# Solution key: steady-state cracking and delamination of an AlGaN film on GaN

**Question.** An AlGaN film of thickness $h$ on thick GaN carries a uniform equibiaxial tension $\sigma$. Show by two methods that a long channel crack and a long straight-front debond both have an energy release rate
$$G=\frac{Z\sigma^2h}{E'},\qquad E'=\frac{E}{1-\nu^2},$$
find $Z$ for each, and deduce the critical thickness.

**Conventions.** The solid fills $x>0$, the film $0<x<h$. The channel crack lies in the plane $y=0$, reaches from the surface to the interface, and advances along $z$. Film and substrate are modelled as isotropic with equal elastic constants; the substrate is a stress-free half-space before cracking. $G$ is energy released per unit area of new crack, and $\delta(x)$ is the full crack opening. Sections far behind the channel front deform in plane strain.

## Method 1: stress intensity averaged over depth; energy densities

### 1a. From channel to edge crack

When the channel advances by $d\ell$, an intact slice far ahead is in effect exchanged for a cracked slice far behind. The elastic energy depends on the final geometry, so the slice may be cut gradually, from depth $a=0$ to $a=h$. With $G_e(a)$ the release rate of a plane-strain edge crack,
$$G=\frac1h\int_0^hG_e(a)\,da .$$

The crack with $a\le h$ cuts through uniform stress $\sigma$. By superposition, $G_e$ follows from a half-space whose crack faces carry $\sigma_{yy}=-\sigma$.

### 1b. Stress and slope on the crack plane

Let $r,\theta$ be polar coordinates about the crack mouth, with $\theta=0$ on the crack plane and $\theta=\pi/2$ on the free surface. Take the Airy function $\phi=r^{1-p}F(\theta)$ with
$$F=A\cos(1-p)\theta+B\cos(1+p)\theta+\frac{\sin(1-p)\theta}{1-p}-\frac{\sin(1+p)\theta}{1+p}.$$

It is biharmonic, and $F'(0)=0$ removes the shear on $\theta=0$. The free surface requires $F=F'=0$ at $\pi/2$. With $q=\pi p/2$ this gives
$$A=\tan q-\frac{p\cot q}{1-p},\qquad B=\tan q+\frac{p\cot q}{1+p}.$$

On $y=0$, $\sigma_{yy}=-p(1-p)F(0)\,r^{-1-p}$. There $\sigma_{xy}=0$, and equilibrium gives $\partial_y\sigma_{yy}=0$. The normal displacement $v$ therefore obeys
$$v''=-\frac{\partial_y\sigma_{xx}}{E'}=-\frac{F'''(0)}{E'}r^{-2-p}.$$

Integrating, and using $\delta=2v$ and $F'''(0)=4p$,
$$\frac{\sigma_{yy}}{\delta'}=-\frac{p(1-p^2)E'F(0)}{2F'''(0)}=-\frac{E'}4\tan\frac{\pi p}2\,H(p),\qquad H(p)=1-\frac{p^2}{\sin^2(\pi p/2)} .$$

### 1c. Wiener–Hopf solution

Scale $\xi=x/a$, stress by $\sigma$, and opening as $d=E'\delta/(\sigma a)$. Define
$$D(p)=\int_0^1\xi^pd'(\xi)\,d\xi,\qquad T(p)=\int_1^\infty\xi^p\,\frac{\sigma_{yy}}{\sigma}\,d\xi .$$

The stress on $0<\xi<1$ is $-1$, with transform $-1/(1+p)$. Superposing powers $\xi^{-1-p}$ gives
$$T(p)-\frac1{1+p}=-\frac14\tan\frac{\pi p}2\,H(p)D(p).$$

With bounded slope at the mouth, $D$ is analytic for $\mathrm{Re}\,p>-1$. With a stress ahead that falls off as $\xi^{-1-\epsilon}$ or faster, $\epsilon>0$, $T$ is analytic for $\mathrm{Re}\,p<\epsilon$. The equation holds in the common strip; take $\epsilon<1$.

The tangent factorises as
$$\tan\frac{\pi p}2=\frac p2A_+(p)A_+(-p),\qquad A_+(p)=\frac{\Gamma\left(\frac{1+p}2\right)}{\Gamma\left(1+\frac p2\right)} .$$

$H$ has no zero in $|\mathrm{Re}\,p|<1$. A zero away from $p=0$ would need $\sin(\pi p/2)=\pm p$. For $p=u+iv$ with $0<|u|<1$ the real part forbids this, because $|\sin(\pi u/2)|\cosh(\pi v/2)>|u|$. For $u=0$, $v\ne0$ the imaginary part forbids it, because $|\sinh(\pi v/2)|>|v|$. At the origin $H(0)=1-4/\pi^2$.

Since $H$ is even, Cauchy's formula on the imaginary axis gives $H(p)=H_+(p)H_+(-p)$ with
$$\ln H_+(p)=\frac p\pi\int_0^\infty\frac{\ln\left[1-y^2/\sinh^2(\pi y/2)\right]}{p^2+y^2}\,dy\qquad(\mathrm{Re}\,p>0),$$
continued analytically to $\mathrm{Re}\,p>-1$. Here $y$ is an integration variable.

Put $N_+(p)=A_+(p)H_+(p)$, $N_-(p)=N_+(-p)$ and
$$c=N_-(-1)=N_+(1)=\frac{2H_+(1)}{\sqrt\pi}.$$
Dividing by $N_-$ and separating the pole at $p=-1$,
$$\frac T{N_-}-\frac1{1+p}\left[\frac1{N_-}-\frac1c\right]=-\frac p8N_+D+\frac1{(1+p)c}.$$

The left side is analytic in the left part of the plane, the right side in the right part. Together they form an entire function. The square-root behaviour at the crack tip, $T\propto(-p)^{-1/2}$ and $D\propto p^{-1/2}$, keeps it bounded, so by Liouville's theorem it is a constant $C$. At $p=0$ the term $pN_+D$ vanishes, hence $C=1/c$.

Near the tip write $\sigma_{yy}/\sigma=k/\sqrt{2\pi(\xi-1)}$. For $p\to-\infty$ this gives $T\to k/\sqrt{-2p}$. The solution gives $T\to C\,A_+(-p)\to C\sqrt{2/(-p)}$. Thus $k=2C=\sqrt\pi/H_+(1)$, and
$$K=Y\sigma\sqrt{\pi a},\qquad Y=\frac1{H_+(1)}=\exp\left\{-\frac1\pi\int_0^\infty\frac{\ln\left[1-y^2/\sinh^2(\pi y/2)\right]}{1+y^2}\,dy\right\}.$$

Evaluation gives $Y=$ 1.1215.

### 1d. Channelling number

Irwin's relation in plane strain is $G_e=K^2/E'=\pi Y^2\sigma^2a/E'$. Its average over depth is
$$G=\frac1h\int_0^h\frac{\pi Y^2\sigma^2a}{E'}\,da=\frac{\pi Y^2}2\,\frac{\sigma^2h}{E'} .$$

Hence $Z_{\rm ch}=\pi Y^2/2=$ 1.976.

### 1e. Debonding number

Let a straight debond front parallel to $z$ advance along $y$, with the film behind it free to contract along $y$. Far ahead, the equibiaxial energy density is
$$w_1=\frac{(1-\nu)\sigma^2}E .$$

Far behind, $\sigma_{yy}=0$ while the strain along $z$ is unchanged. The remaining stress is $\sigma_{zz}=(1-\nu)\sigma$, with energy density
$$w_2=\frac{(1-\nu)^2\sigma^2}{2E}.$$

No external load does work, so the energy released per unit debonded area is
$$G=h(w_1-w_2)=\frac{(1-\nu^2)\sigma^2h}{2E}=\frac12\,\frac{\sigma^2h}{E'} .$$

Hence $Z_{\rm db}=1/2$.

## Method 2: work done by released tractions

### 2a. Channelling as an opening problem

Far behind the front, the cut has full depth $h$. Let the tractions holding its faces closed fall proportionally from $\sigma$ to zero. The opening grows linearly to $\delta(x)$, and the work extracted per unit channel length is
$$U=\frac12\int_0^h\sigma\,\delta(x)\,dx,\qquad G=\frac Uh .$$

No stress intensity factor and no intermediate depth enters. What remains is to find $\delta$.

### 2b. A dislocation below a free surface

An opening that drops by $b$ at depth $t$ is an edge dislocation, with stress amplitude $E'b/(4\pi)$. In an infinite solid its stress function is $(E'b/4\pi)\,\chi_0$, where $\chi_0=(x-t)\ln r_1$ and $r_1^2=(x-t)^2+y^2$.

Let $w(x,y)=\chi_0(-x,y)$. The combination
$$\chi=\chi_0-w+2x\,\partial_xw-x^2\nabla^2w$$
is biharmonic away from the dislocation, and both $\chi$ and $\partial_x\chi$ vanish at $x=0$. The surface is therefore traction-free. With $r_2^2=(x+t)^2+y^2$,
$$\chi=(x-t)\ln\frac{r_1}{r_2}-\frac{2xt(x+t)}{r_2^2}.$$

The added terms are regular for $x>0$, so they leave the opening step unchanged. On $y=0$ the normal stress is $(E'b/4\pi)\,k(x,t)$, where
$$k(x,t)=\partial_x^2\chi=\frac1{x-t}+\frac1{x+t}-\frac{6x}{(x+t)^2}+\frac{4x^2}{(x+t)^3}.$$

### 2c. The opening and its work

Measure lengths in $h$ and opening steps in $\sigma h/E'$. Represent the opening by $N$ steps $\beta_j$ at $t_j$, and cancel the film stress at $N$ intermediate points $x_i$:
$$\sum_{j=1}^N k(x_i,t_j)\,\beta_j=-4\pi,$$
$$t_j=\cos^2\frac{(2j-1)\pi}{4N+2},\qquad x_i=\cos^2\frac{i\pi}{2N+1},\qquad i,j=1,\dots,N .$$

The opening $\beta_j$ extends from the surface to $t_j$, so it contributes $\beta_jt_j$ to the opening area. The work formula gives
$$Z_{\rm ch}=\frac12\sum_{j=1}^N\beta_jt_j .$$

With $N=$ 100 steps the linear system yields $Z_{\rm ch}=$ 1.976. This agrees with Method 1 to within one part in a thousand.

A second comparison uses the opening at the mouth. Method 1 gives
$$d(0)=-D(0)=\frac{4Y}{\sqrt{1-4/\pi^2}},$$
which equals 5.817. Method 2 gives $\sum_j\beta_j=$ 5.818. They agree to within half a percent.

### 2d. Debonding as unloading of a strip

Hold the free end of the film with its original traction $\sigma$. The interface below the uniformly stressed film carries no traction, so separating a length $\ell$ of it changes nothing while the end is held.

Now reduce the end traction from $\sigma$ to zero. The strain along $z$ is fixed, so the strip shortens by $\sigma\ell/E'$. The work extracted per unit width is
$$U_\ell=\frac12(\sigma h)\frac{\sigma\ell}{E'} .$$

For a long debond the contribution of the region near the front does not depend on $\ell$. Therefore $G=dU_\ell/d\ell=\sigma^2h/(2E')$, and again $Z_{\rm db}=1/2$.

## Critical thickness and numerical answer

Let $\Gamma$ be the energy per unit area needed to advance the crack considered: $\Gamma_f$ for the film, $\Gamma_i$ for the interface. Steady advance requires $G\ge\Gamma$. Since $G$ is proportional to $h$ at fixed $\sigma$,
$$h_c=\frac{\Gamma E'}{Z\sigma^2}.$$

For the stiffness, the isotropic model is assigned $\lambda+2\mu=C_{11}$ and $\mu=C_{44}$, using the compiled GaN values $C_{11}=$ 390 GPa and $C_{44}=$ 105 GPa (Oses 2018). Then
$$E'=\frac{4\mu(\lambda+\mu)}{\lambda+2\mu}=\frac{4C_{44}(C_{11}-C_{44})}{C_{11}},$$
which is 307 GPa. The film is assumed to have the same $E'$.

Further assumed parameters are $\sigma=$ 2 GPa, $\Gamma_f=$ 4 J/m² and $\Gamma_i=$ 3 J/m². The given film thickness is 200 nm.

| Mode | $Z$ | $G$ (J/m²) | $\Gamma$ (J/m²) | $h_c$ (nm) |
|---|---:|---:|---:|---:|
| Channel crack | 1.976 | 5.15 | 4 | 155 |
| Straight-front debond | 1/2 | 1.30 | 3 | 460 |

In this model a long channel can advance through the film, while a long straight-front debond cannot advance. Debonding would have the lower critical thickness if $\Gamma_i/\Gamma_f<Z_{\rm db}/Z_{\rm ch}$, that is, below 0.253.

At what film stress can each crack advance through or beneath the given film? The plot shows $h_c$ against $\sigma$ for both modes, with $\Gamma_f=$ 4 J/m², $\Gamma_i=$ 3 J/m² and $E'=$ 307 GPa held fixed. The channel curve falls to the film thickness of 200 nm at 1.76 GPa and the debond curve only at 3.03 GPa, so the assumed stress of 2 GPa lies in the range where only the channel can advance.

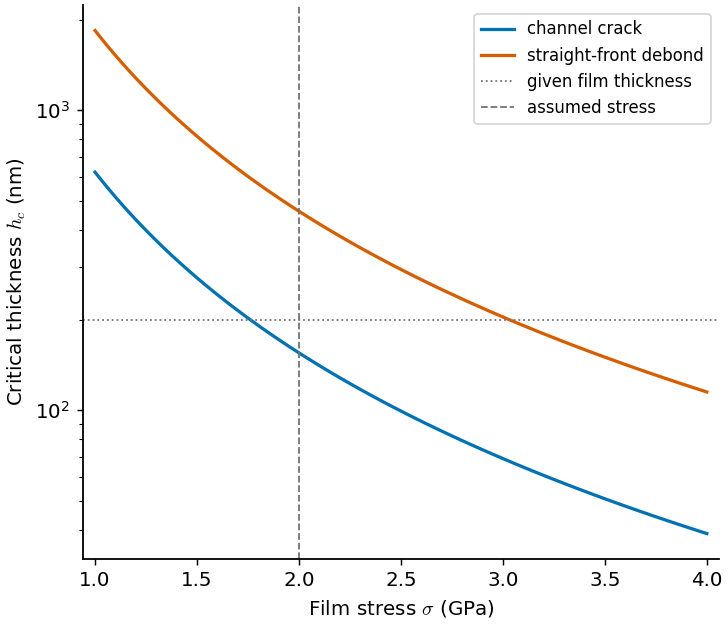

## What each route assumes

**Both routes** assume:

- small strains and linear, isotropic elasticity, with equal constants in film and substrate;
- a uniform film stress and a substrate that acts as a half-space;
- a crack long enough that the fields move unchanged with its front;
- a channel that ends at the interface, without entering the substrate or debonding the film;
- a debonded strip that is free to contract normal to the front.

**Method 1** assumes a square-root singularity at the edge-crack tip, bounded opening slope at the mouth, and sufficiently fast stress decay ahead. It uses Irwin's relation at every depth from 0 to $h$. For debonding it compares equilibrium energy densities, with the strain along the front unchanged.

**Method 2** assumes that opening and strip contraction respond linearly as tractions are removed. It uses the opening at full depth and needs neither $K$ nor an average over depth. It replaces the continuous opening by a finite number of steps, so its channelling number is a numerical approximation. For debonding it assumes a traction-free interface beneath the held strip and a front contribution independent of debond length.